# The hardness kernel, the softness kernel and the variational principle for the Fukui function

When electrons are added to a system at fixed external potential, the **Fukui function** $f$ says where they go, and the **global hardness** $\eta$ says how fast the chemical potential rises. Both are determined by the **hardness kernel**, the second derivative of the density functional $F$. We prove three statements:

1. The hardness kernel is the inverse of the softness kernel, which is the response of the density to the local potential at fixed chemical potential.
2. The hardness kernel applied to the Fukui function gives the same value, $\eta$, at every point.
3. Among all functions of unit integral, the Fukui function minimises the quadratic form of the hardness kernel, and the minimum is $\eta$.

## 1. Premises and conventions

**P1. Finite basis.** Space is represented by $M$ sites, which may be grid cells or atomic centres. Each site carries one spatial orbital with two spin states, and the orbitals are orthonormal. The operator $\hat n_i$ counts the electrons on site $i$ and has eigenvalues 0, 1 and 2. The total number operator is $\hat N=\sum_i\hat n_i$. The states of all electron numbers together span a space of dimension $4^M$.

**P2. Hamiltonian.** The Hamiltonian is

$$\hat H=\hat H_0+\sum_i v_i\,\hat n_i .$$

The Hermitian operator $\hat H_0$ contains the kinetic energy and the electron–electron interaction. It commutes with $\hat N$ and does not depend on the $v_i$. The external potential $v_i$ is the potential *energy* of an electron on site $i$.

**P3. Equilibrium with a reservoir.** The system exchanges electrons and heat with a reservoir of chemical potential $\mu$ and temperature $T>0$, so it is described by the grand canonical ensemble. We write $\beta=1/k_BT$. All derivatives are taken at fixed $T$.

The density is the list of mean occupations $n_i=\langle\hat n_i\rangle$. The mean electron number $N=\sum_i n_i$ is a continuous variable, so derivatives with respect to it have a meaning.

Bold symbols are vectors or matrices over the sites. The vector $\mathbf 1$ has all entries equal to 1, and $\mathbf I$ is the unit matrix. The bold $\boldsymbol\eta$ is the hardness kernel, and the plain $\eta$ is the global hardness. We define $\eta=(\partial\mu/\partial N)_{\mathbf v}$, with no factor $1/2$. Section 7 translates the sums over sites into integrals over $\mathbf r$.

## 2. The softness kernel

### Step 1. The density is the gradient of the grand potential

The equilibrium state depends on $\mathbf v$ and $\mu$ through the combination

$$u_i=v_i-\mu ,$$

because

$$\hat K=\hat H-\mu\hat N=\hat H_0+\sum_i u_i\,\hat n_i .$$

The partition function, the equilibrium density operator and the grand potential are

$$Z=\operatorname{Tr}e^{-\beta\hat K},\qquad \hat\Gamma=\frac{e^{-\beta\hat K}}{Z},\qquad \Omega(\mathbf u)=-k_BT\ln Z .$$

By P1 the trace is finite, and $Z$ is a positive, smooth function of $\mathbf u$. Hence $\Omega$ is smooth too.

The operators $\hat n_j$ and $\hat K$ need not commute, so we differentiate the exponential with Duhamel's formula, which holds for finite matrices:

$$\frac{\partial e^{-\beta\hat K}}{\partial u_j}=-\int_0^\beta e^{-(\beta-\tau)\hat K}\,\hat n_j\,e^{-\tau\hat K}\,d\tau . \tag{1}$$

Under a trace, factors may be permuted cyclically. The two exponentials then combine, and the trace of (1) gives $\partial Z/\partial u_j=-\beta Z n_j$. Therefore

$$n_j=\frac{\partial\Omega}{\partial u_j}. \tag{2}$$

### Step 2. The response in terms of eigenstates

The **softness kernel** is defined by

$$s_{ij}=-\frac{\partial n_i}{\partial u_j}=-\frac{\partial^2\Omega}{\partial u_i\,\partial u_j}. \tag{3}$$

It is the number of electrons gained by site $i$ per unit lowering of the potential energy on site $j$, with the reservoir supplying electrons at fixed $\mu$. As a matrix of second derivatives of a smooth real function, $\mathbf s$ is real and symmetric.

Let $|a\rangle$ be orthonormal eigenstates of $\hat K$, with eigenvalues $K_a$ and probabilities $p_a=e^{-\beta K_a}/Z$. We differentiate $n_i=\operatorname{Tr}(\hat n_i e^{-\beta\hat K})/Z$. The numerator is handled with (1), evaluated in the eigenstates, and the denominator with $\partial Z/\partial u_j=-\beta Zn_j$. The result is

$$s_{ij}=\sum_{a,b}w_{ab}\,\langle a|\hat n_i|b\rangle\langle b|\hat n_j|a\rangle-\beta\,n_in_j ,$$

with the weights

$$w_{ab}=\frac1Z\int_0^\beta e^{-(\beta-\tau)K_b-\tau K_a}\,d\tau=\begin{cases}\dfrac{p_a-p_b}{K_b-K_a}, & K_a\neq K_b,\\ \beta p_a, & K_a=K_b.\end{cases}$$

Every weight is positive, because it is the integral of a positive function.

Now introduce the fluctuation operators $\delta\hat n_i=\hat n_i-n_i$. Subtracting a constant changes the diagonal matrix elements and leaves the others alone. Since $\sum_a w_{aa}=\beta$ and $\sum_a w_{aa}\langle a|\hat n_i|a\rangle=\beta n_i$, replacing both operators by their fluctuations changes the double sum by $-\beta n_in_j-\beta n_in_j+\beta n_in_j=-\beta n_in_j$. This is the last term of $s_{ij}$, so

$$s_{ij}=\sum_{a,b}w_{ab}\,\langle a|\delta\hat n_i|b\rangle\langle b|\delta\hat n_j|a\rangle . \tag{4}$$

### Step 3. The softness kernel is positive definite

Take a real vector $\mathbf x$ and form the Hermitian operator $\hat X=\sum_i x_i\,\delta\hat n_i$. Equation (4) gives

$$\mathbf x^{\mathsf T}\mathbf s\,\mathbf x=\sum_{a,b}w_{ab}\,\bigl|\langle a|\hat X|b\rangle\bigr|^2\ge 0 . \tag{5}$$

Suppose that this sum vanishes. All weights are positive, so every matrix element of $\hat X$ vanishes, and $\hat X$ is the zero operator. Applying it to the state with no electrons gives $\sum_i x_in_i=0$. Applying it to a state with one electron, placed on site $k$, gives $x_k-\sum_i x_in_i=0$. Thus $x_k=0$ for every $k$.

It follows that $\mathbf x^{\mathsf T}\mathbf s\,\mathbf x>0$ for every nonzero $\mathbf x$. The softness kernel is positive definite and therefore has an inverse.

## 3. The density functional

### Step 4. The density and the potential determine each other

To use the density as the independent variable, we need each density to belong to one, and no more than one, vector $\mathbf u$.

*Uniqueness.* Let $\mathbf u'=\mathbf u+\mathbf x$ with $\mathbf x\ne0$. Integrating (3) along the straight line from $\mathbf u$ to $\mathbf u'$ gives

$$\mathbf x^{\mathsf T}\bigl[\mathbf n(\mathbf u')-\mathbf n(\mathbf u)\bigr]=-\int_0^1\mathbf x^{\mathsf T}\,\mathbf s(\mathbf u+\lambda\mathbf x)\,\mathbf x\;d\lambda<0 .$$

The two densities therefore differ.

*Existence.* We use the Gibbs variational principle. For any density operator $\hat\Gamma'$, that is, any positive semidefinite operator of unit trace,

$$\operatorname{Tr}\hat\Gamma'\bigl(\hat K+k_BT\ln\hat\Gamma'\bigr)\ge\Omega(\mathbf u), \tag{6}$$

with equality for $\hat\Gamma'=\hat\Gamma$.

Choose for $\hat\Gamma'$ the pure state in which the sites with $u_i<0$ are doubly occupied and the others are empty. Its entropy is zero, and its mean value of $\hat H_0$ is at most the largest eigenvalue $E_{\max}$ of $\hat H_0$. Hence $\Omega\le E_{\max}+2\sum_{u_i<0}u_i$. For a target density $\mathbf m$ with $0<m_i<2$, it follows that

$$\Omega(\mathbf u)-\mathbf u^{\mathsf T}\mathbf m\le E_{\max}-\sum_i|u_i|\,\min(m_i,\,2-m_i).$$

The left side is smooth and tends to $-\infty$ as $|\mathbf u|$ grows in any direction, so it has a maximum. Its gradient vanishes there, which by (2) means $\mathbf n(\mathbf u)=\mathbf m$.

Every density with $0<n_i<2$ thus has a unique $\mathbf u(\mathbf n)$. The Jacobian matrix of $\mathbf n(\mathbf u)$ is $-\mathbf s$, which is invertible by Step 3. By the inverse function theorem, $\mathbf u(\mathbf n)$ is smooth.

### Step 5. The functional and its Euler equation

Define $F$ by a constrained search over all density operators that have the density $\mathbf n$:

$$F(\mathbf n)=\min_{\hat\Gamma'\to\mathbf n}\operatorname{Tr}\hat\Gamma'\bigl(\hat H_0+k_BT\ln\hat\Gamma'\bigr).$$

This is the kinetic and interaction energy minus $T$ times the entropy. The external potential does not appear in it.

For any $\hat\Gamma'$ in the search, the left side of (6) equals the searched quantity plus $\mathbf u^{\mathsf T}\mathbf n$. Set $\mathbf u=\mathbf u(\mathbf n)$. The equilibrium operator $\hat\Gamma$ then takes part in the search and attains the bound in (6). The minimum is therefore

$$F(\mathbf n)=\Omega\bigl(\mathbf u(\mathbf n)\bigr)-\mathbf u(\mathbf n)^{\mathsf T}\mathbf n . \tag{7}$$

So $F$ is the Legendre transform of $\Omega$, and it is smooth by Step 4. The chain rule gives

$$\frac{\partial F}{\partial n_i}=\sum_j\left(\frac{\partial\Omega}{\partial u_j}-n_j\right)\frac{\partial u_j}{\partial n_i}-u_i .$$

The bracket vanishes by (2). What remains is the Euler equation of density functional theory,

$$\frac{\partial F}{\partial n_i}=-u_i=\mu-v_i . \tag{8}$$

## 4. The hardness kernel

### Step 6. Hardness and softness kernels are inverses

The **hardness kernel** is the matrix of second derivatives of $F$. By (8),

$$\eta_{ij}=\frac{\partial^2F}{\partial n_i\,\partial n_j}=-\frac{\partial u_i}{\partial n_j}. \tag{9}$$

It gives the lowering of the potential energy on site $i$ that is needed, per electron, to raise the occupation of site $j$ while $\mu$ and all other occupations stay fixed.

The maps $\mathbf n(\mathbf u)$ and $\mathbf u(\mathbf n)$ undo each other. Differentiating $u_i(\mathbf n(\mathbf u))=u_i$ with respect to $u_k$ gives

$$\sum_j\frac{\partial u_i}{\partial n_j}\,\frac{\partial n_j}{\partial u_k}=\delta_{ik}.$$

Insert (3) and (9). The two minus signs cancel, and for square matrices a left inverse is also a right inverse, so

$$\boxed{\;\boldsymbol\eta\,\mathbf s=\mathbf s\,\boldsymbol\eta=\mathbf I\;} \tag{10}$$

This is the first statement. The eigenvalues of $\boldsymbol\eta$ are the reciprocals of the positive eigenvalues of $\mathbf s$. Hence $\boldsymbol\eta$ is symmetric and positive definite as well.

## 5. The Fukui function

### Step 7. Global softness and global hardness

Change $\mu$ at fixed $\mathbf v$. Every $u_j$ then changes by $-d\mu$, and (3) gives

$$\left(\frac{\partial\mathbf n}{\partial\mu}\right)_{\mathbf v}=\mathbf s\,\mathbf 1 .$$

The entries of this vector, the row sums of $\mathbf s$, are the **local softness**. Their sum is the **global softness**,

$$S=\left(\frac{\partial N}{\partial\mu}\right)_{\mathbf v}=\mathbf 1^{\mathsf T}\mathbf s\,\mathbf 1>0 ,$$

where positivity follows from Step 3. Since $N$ increases strictly with $\mu$, we may use $N$ as the independent variable in place of $\mu$. The global hardness and the Fukui function are then

$$\eta=\left(\frac{\partial\mu}{\partial N}\right)_{\mathbf v}=\frac1S,\qquad \mathbf f=\left(\frac{\partial\mathbf n}{\partial N}\right)_{\mathbf v}=\frac{\mathbf s\,\mathbf 1}{S}. \tag{11}$$

Summing the entries of $\mathbf f$ gives $\mathbf 1^{\mathsf T}\mathbf f=1$. The number $f_i$ is the share of an infinitesimal added charge that appears on site $i$.

The global hardness has three further readings.

*Curvature of the free energy.* Let $A=\Omega+\mu N$. At fixed $\mathbf v$, equation (2) gives $d\Omega=-N\,d\mu$, so $dA=\mu\,dN$ and $\eta=(\partial^2A/\partial N^2)_{\mathbf v}$.

*Capacitance.* Let $q$ be the elementary charge. A change $dV$ in the voltage of the reservoir changes $\mu$ by $-q\,dV$, and the electronic charge of the system is $-qN$. The differential capacitance at fixed $\mathbf v$ is therefore

$$C=\frac{d(-qN)}{dV}=q^2S=\frac{q^2}{\eta}. \tag{12}$$

*Number fluctuations.* Put $\mathbf x=\mathbf 1$ in (5), so that $\hat X=\hat N-N$. By P2, $\hat N$ commutes with $\hat K$, and the eigenstates can be chosen with definite electron number. Then $\hat X$ is diagonal, $w_{aa}=\beta p_a$, and

$$\eta=\frac1S=\frac{k_BT}{\langle(\hat N-N)^2\rangle}. \tag{13}$$

### Step 8. The kernel maps the Fukui function to a constant

Multiply the expression for $\mathbf f$ in (11) by $\boldsymbol\eta$ and use (10). This gives $\boldsymbol\eta\,\mathbf f=\boldsymbol\eta\,\mathbf s\,\mathbf 1/S=\mathbf 1/S$, or

$$\boxed{\;\sum_j\eta_{ij}\,f_j=\eta\quad\text{for every site } i\;} \tag{14}$$

This is the second statement. Its meaning follows from (8). In equilibrium, $\partial F/\partial n_i+v_i$ has the same value $\mu$ on all sites. Adding electrons with the distribution $\mathbf f$ raises this quantity by the same amount, $\eta\,dN$, on every site, so equilibrium is preserved.

### The response at fixed electron number

For a general small change, (3) reads $d\mathbf n=-\mathbf s\,(d\mathbf v-\mathbf 1\,d\mu)$. Sum over the sites and use $\mathbf 1^{\mathsf T}\mathbf s=S\,\mathbf f^{\mathsf T}$ to obtain $dN=-S\,\mathbf f^{\mathsf T}d\mathbf v+S\,d\mu$. Solving for $d\mu$ and substituting back gives

$$d\mu=\eta\,dN+\mathbf f^{\mathsf T}d\mathbf v,\qquad d\mathbf n=\mathbf f\,dN+\boldsymbol\chi\,d\mathbf v, \tag{15}$$

with

$$\boldsymbol\chi=-\mathbf s+S\,\mathbf f\,\mathbf f^{\mathsf T}.$$

Thus $f_i$ is also the shift of $\mu$ per unit shift of $v_i$ at fixed $N$.

The matrix $\boldsymbol\chi$ is the density response at fixed $N$. It obeys $\boldsymbol\chi\,\mathbf 1=-S\mathbf f+S\mathbf f=0$: a uniform shift of the potential moves no charge. Consequently $\boldsymbol\chi$ has no inverse and cannot take the place of $-\mathbf s$ in (10).

## 6. The variational principle

### Step 9. The Fukui function is the unique minimiser

Let $\mathbf g$ be any real vector with $\mathbf 1^{\mathsf T}\mathbf g=1$. Its entries may have either sign. Define

$$J[\mathbf g]=\mathbf g^{\mathsf T}\boldsymbol\eta\,\mathbf g=\sum_{i,j}g_i\,\eta_{ij}\,g_j .$$

Write $\mathbf g=\mathbf f+\mathbf h$. Both $\mathbf g$ and $\mathbf f$ have unit sum, so $\mathbf 1^{\mathsf T}\mathbf h=0$. Because $\boldsymbol\eta$ is symmetric,

$$J[\mathbf g]=\mathbf f^{\mathsf T}\boldsymbol\eta\,\mathbf f+2\,\mathbf h^{\mathsf T}\boldsymbol\eta\,\mathbf f+\mathbf h^{\mathsf T}\boldsymbol\eta\,\mathbf h .$$

By (14), the first term is $\eta\,\mathbf f^{\mathsf T}\mathbf 1=\eta$, and the second is $2\eta\,\mathbf h^{\mathsf T}\mathbf 1=0$. Hence

$$J[\mathbf g]=\eta+(\mathbf g-\mathbf f)^{\mathsf T}\boldsymbol\eta\,(\mathbf g-\mathbf f). \tag{16}$$

The kernel is positive definite, so the last term is positive unless $\mathbf g=\mathbf f$. This proves the third statement:

$$\boxed{\;\min_{\mathbf 1^{\mathsf T}\mathbf g=1}\mathbf g^{\mathsf T}\boldsymbol\eta\,\mathbf g=\eta,\quad\text{attained at }\mathbf g=\mathbf f\;} \tag{17}$$

### What is being minimised

Add a small number $\epsilon$ of electrons with a prescribed distribution $\mathbf g$. The free energy of a density in the potential $\mathbf v$ is $\mathcal A(\mathbf n)=F(\mathbf n)+\mathbf v^{\mathsf T}\mathbf n$, which equals $A$ at equilibrium by (7). Its gradient there is $\mu\mathbf 1$ by (8), and its matrix of second derivatives is $\boldsymbol\eta$. Taylor's theorem gives

$$\mathcal A(\mathbf n+\epsilon\,\mathbf g)=A+\mu\,\epsilon+\tfrac12\,J[\mathbf g]\,\epsilon^2+O(\epsilon^3).$$

The first-order cost is the same for every distribution. The distributions differ at second order, and the Fukui function is the one with the lowest cost.

Equation (16) has two practical consequences. First, any normalised trial vector gives an upper bound on the hardness, $\eta\le J[\mathbf g]$, and by (12) a lower bound on the capacitance, $C\ge q^2/J[\mathbf g]$. Second, the error of $J$ is quadratic in the error of $\mathbf g$: halving $\mathbf g-\mathbf f$ divides $J-\eta$ by four.

The minimiser itself follows from one linear solve. If $\boldsymbol\eta\,\mathbf y=\mathbf 1$, then $\mathbf y=\mathbf s\,\mathbf 1$ by (10), and (11) gives $\eta=1/\sum_i y_i$ and $\mathbf f=\eta\,\mathbf y$.

## 7. Integral notation and range of validity

Let the sites be cells of volume $\omega$ centred at the points $\mathbf r_i$. An integral $\int d\mathbf r$ stands for $\omega\sum_i$, and the delta function stands for $\delta_{ij}/\omega$. Set

$$\rho(\mathbf r_i)=\frac{n_i}{\omega},\qquad f(\mathbf r_i)=\frac{f_i}{\omega},\qquad g(\mathbf r_i)=\frac{g_i}{\omega}.$$

A functional derivative is defined by $dF=\int[\delta F/\delta\rho(\mathbf r)]\,d\rho(\mathbf r)\,d\mathbf r$. It follows that $\delta/\delta\rho(\mathbf r_i)=\partial/\partial n_i$ and, likewise, $\delta/\delta u(\mathbf r_i)=\omega^{-1}\partial/\partial u_i$. The two kernels become

$$\eta(\mathbf r_i,\mathbf r_j)=\frac{\delta^2F}{\delta\rho(\mathbf r_i)\,\delta\rho(\mathbf r_j)}=\eta_{ij},\qquad s(\mathbf r_i,\mathbf r_j)=-\frac{\delta\rho(\mathbf r_i)}{\delta u(\mathbf r_j)}=\frac{s_{ij}}{\omega^2}.$$

Equations (10), (14) and (17) then read

$$\int\eta(\mathbf r,\mathbf r')\,s(\mathbf r',\mathbf r'')\,d\mathbf r'=\delta(\mathbf r-\mathbf r''),$$

$$\int\eta(\mathbf r,\mathbf r')\,f(\mathbf r')\,d\mathbf r'=\eta\quad\text{for all }\mathbf r,$$

$$\eta=\min_{\int g\,d\mathbf r=1}\iint g(\mathbf r)\,\eta(\mathbf r,\mathbf r')\,g(\mathbf r')\,d\mathbf r\,d\mathbf r',\quad\text{attained at }g=f .$$

These results hold under P1 to P3: any finite number of sites, any number-conserving $\hat H_0$ whatever its interaction strength, and grand canonical equilibrium at $T>0$.

The condition $T>0$ cannot be dropped. At half-integer $N$, every eigenvalue of $\hat N$ differs from $N$ by at least $1/2$, so (13) gives

$$\eta\le4k_BT . \tag{18}$$

The unit sum of $\mathbf f$ implies $\mathbf f^{\mathsf T}\mathbf f\ge1/M$ by the Cauchy–Schwarz inequality. The smallest eigenvalue of $\boldsymbol\eta$ is at most $\mathbf f^{\mathsf T}\boldsymbol\eta\,\mathbf f/\mathbf f^{\mathsf T}\mathbf f$, and hence at most $4Mk_BT$. At half-integer $N$ it therefore tends to zero as $T\to0$.

## 8. Numerical illustration: the Hubbard dimer

### The model

The Hubbard dimer is the model of H₂ with one orbital on each of two centres, so $M=2$. With $\hat c_{i\sigma}^\dagger$ creating an electron of spin $\sigma$ on site $i$,

$$\hat H_0=-t\sum_\sigma\bigl(\hat c_{1\sigma}^\dagger\hat c_{2\sigma}+\hat c_{2\sigma}^\dagger\hat c_{1\sigma}\bigr)+U\sum_{i=1}^2\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

We take the centres to be two hydrogen-like donors in a semiconductor, with an assumed hopping energy $t$ = 5 meV and an assumed on-site repulsion $U$ = 20 meV. All results below belong to this model.

A gate sets $v_1=-\Delta/2$ and $v_2=+\Delta/2$, with $\Delta$ = 10 meV. The temperature is 30 K, so $k_BT$ = 2.59 meV. The reservoir is adjusted to give $N$ = 1.5, midway between the one-electron ion and the neutral two-electron molecule.

### The partition function

To differentiate with respect to $u_1$ and $u_2$ separately, write $\bar u=(u_1+u_2)/2$ and $\Delta=u_2-u_1$. At the working point, $\bar u=-\mu$. The $4^M$ eigenvalues of $\hat K$ are grouped by electron number.

- **No electrons.** The eigenvalue is 0.
- **One electron.** For each spin, $\hat K$ is a $2\times2$ matrix with diagonal entries $\bar u\mp\Delta/2$ and off-diagonal entries $-t$. The eigenvalues are $\bar u\pm R$, where $R=\sqrt{t^2+\Delta^2/4}$.
- **Two electrons.** The three triplet states have one electron on each site and are not coupled by hopping, so their eigenvalue is $2\bar u$. The three singlets have the eigenvalues $2\bar u+E_k$ found below.
- **Three electrons.** One site is doubly occupied, and the single hole hops. The eigenvalues are $3\bar u+U\pm R$, each for two spin directions.
- **Four electrons.** The eigenvalue is $4\bar u+2U$.

For the singlets, take as basis the states with both electrons on site 1, both on site 2, and one on each. The $E_k$ are the eigenvalues of

$$\begin{pmatrix}U-\Delta&0&-\sqrt2\,t\\0&U+\Delta&-\sqrt2\,t\\-\sqrt2\,t&-\sqrt2\,t&0\end{pmatrix},$$

and so they solve $E[(E-U)^2-\Delta^2]-4t^2(E-U)=0$. Substitute $E=\tfrac23(U+L\cos\theta)$ with $L=\sqrt{U^2+3\Delta^2+12t^2}$. The cubic becomes $L^3\cos3\theta=U(9\Delta^2-18t^2-U^2)$, whose solutions give

$$E_k=\frac23\left[U+L\cos\left(\frac13\arccos\frac{U(9\Delta^2-18t^2-U^2)}{L^3}+\frac{2\pi k}{3}\right)\right],\qquad k=0,1,2 .$$

Adding the Boltzmann factors in order of electron number gives

$$Z=1+4e^{-\beta\bar u}\cosh\beta R+e^{-2\beta\bar u}\Bigl(3+\sum_ke^{-\beta E_k}\Bigr)+4e^{-\beta(3\bar u+U)}\cosh\beta R+e^{-\beta(4\bar u+2U)} . \tag{19}$$

### The two kernels

The occupations follow from (2) with $\Omega=-k_BT\ln Z$. The condition on $N$ is met at $\mu$ = 3.11 meV, where $n_1$ = 0.974 and $n_2$ = 0.526.

The second derivatives (3) give $\mathbf s$. By (10), the hardness kernel is

$$\boldsymbol\eta=\frac{1}{s_{11}s_{22}-s_{12}^2}\begin{pmatrix}s_{22}&-s_{12}\\-s_{12}&s_{11}\end{pmatrix}.$$

| Element $ij$ | $s_{ij}$ (1/eV) | $\eta_{ij}$ (meV) |
|---|---|---|
| 11 | 25.37 | 39.567 |
| 12 and 21 | 2.57 | -1.417 |
| 22 | 71.74 | 13.989 |

Summing all four elements of $\mathbf s$ gives $S$ = 102.2 per eV. Equation (11) then gives $\eta$ = 9.780 meV, with $f_1$ = 0.2732 and $f_2$ = 0.7268. Site 1 holds the larger share of the electrons already present, but site 2 receives the larger share of those added.

The five terms of (19), divided by $Z$, are the probabilities of finding 0 to 4 electrons. They give a number variance of 0.2643, for which (13) returns $\eta$ = 9.780 meV. This lies below the bound (18), $4k_BT$ = 10.34 meV.

The two rows of (14) are

- site 1: $\eta_{11}f_1+\eta_{12}f_2$ = 9.780 meV,
- site 2: $\eta_{12}f_1+\eta_{22}f_2$ = 9.780 meV.

Both equal the global hardness, although the two diagonal elements of the kernel differ.

### The minimum

A normalised trial vector has the form $\mathbf g=(\gamma,\,1-\gamma)$, so

$$J(\gamma)=\eta_{11}\gamma^2+2\eta_{12}\,\gamma(1-\gamma)+\eta_{22}(1-\gamma)^2 .$$

Let $D=\eta_{11}+\eta_{22}-2\eta_{12}$. This is the quadratic form of $\boldsymbol\eta$ for the vector $(1,-1)$ and is therefore positive. Completing the square gives

$$J(\gamma)=\frac{\eta_{11}\eta_{22}-\eta_{12}^2}{D}+D\left(\gamma-\frac{\eta_{22}-\eta_{12}}{D}\right)^2 .$$

Here $D$ = 56.39 meV. The minimum lies at $\gamma$ = 0.2732 and has the value 9.780 meV. These are $f_1$ and $\eta$, as (17) requires. The table compares the Fukui function with four other trial distributions.

| Trial distribution | $\gamma$ | $J$ (meV) | $J-\eta=D(\gamma-f_1)^2$ (meV) |
|---|---|---|---|
| All on site 2 | 0 | 13.99 | 4.21 |
| Fukui function | 0.273 | 9.78 | 0 |
| Equal shares | 1/2 | 12.68 | 2.90 |
| Proportional to the density | 0.649 | 17.76 | 7.98 |
| All on site 1 | 1 | 39.57 | 29.79 |

Each of the four other distributions gives a value above $\eta$. For this dimer, equal shares give a tighter bound than shares proportional to the density.

Two straight lines cross exactly at the bottom of the parabola $J(\gamma)$ in the figure, at $\gamma=f_1$ = 0.273 and at the height $\eta$ = 9.78 meV. The lines are the entries of $\boldsymbol\eta\,\mathbf g$ on sites 1 and 2, plotted against $\gamma$ with the kernel held at its value for $\Delta$ = 10 meV, $T$ = 30 K and $N$ = 1.5. The one distribution that makes them equal, as in (14), is also the one that minimises $J$, as in (17).

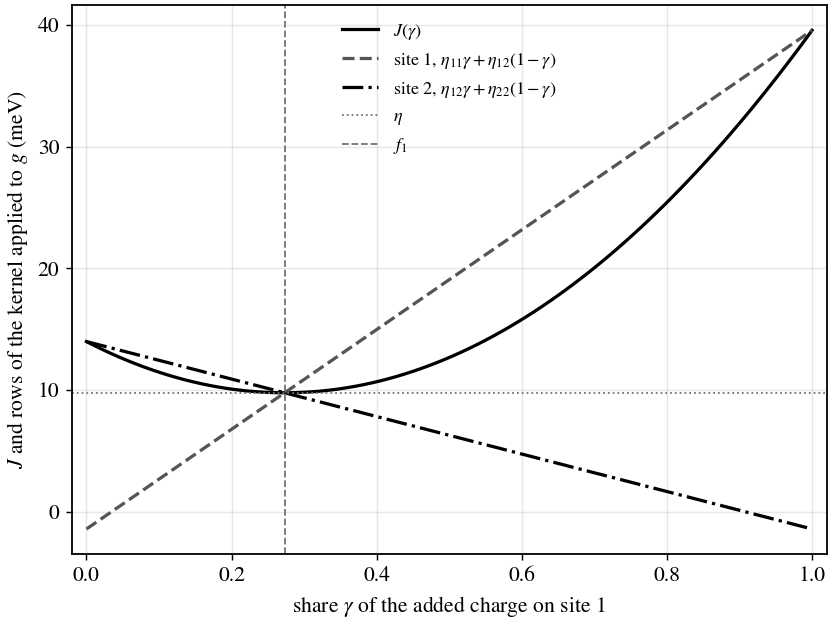

In electrical terms, (15) shows that increasing the gate-induced splitting at fixed $N$ raises the chemical potential at the rate $d\mu/d\Delta=(f_2-f_1)/2$ = 0.227. The equal-share trial bounds the capacitance of the donor pair from below by 1.26 × 10⁻¹⁷ F, and the Fukui function raises this bound to the capacitance itself, $C=q^2/\eta$ = 1.64 × 10⁻¹⁷ F.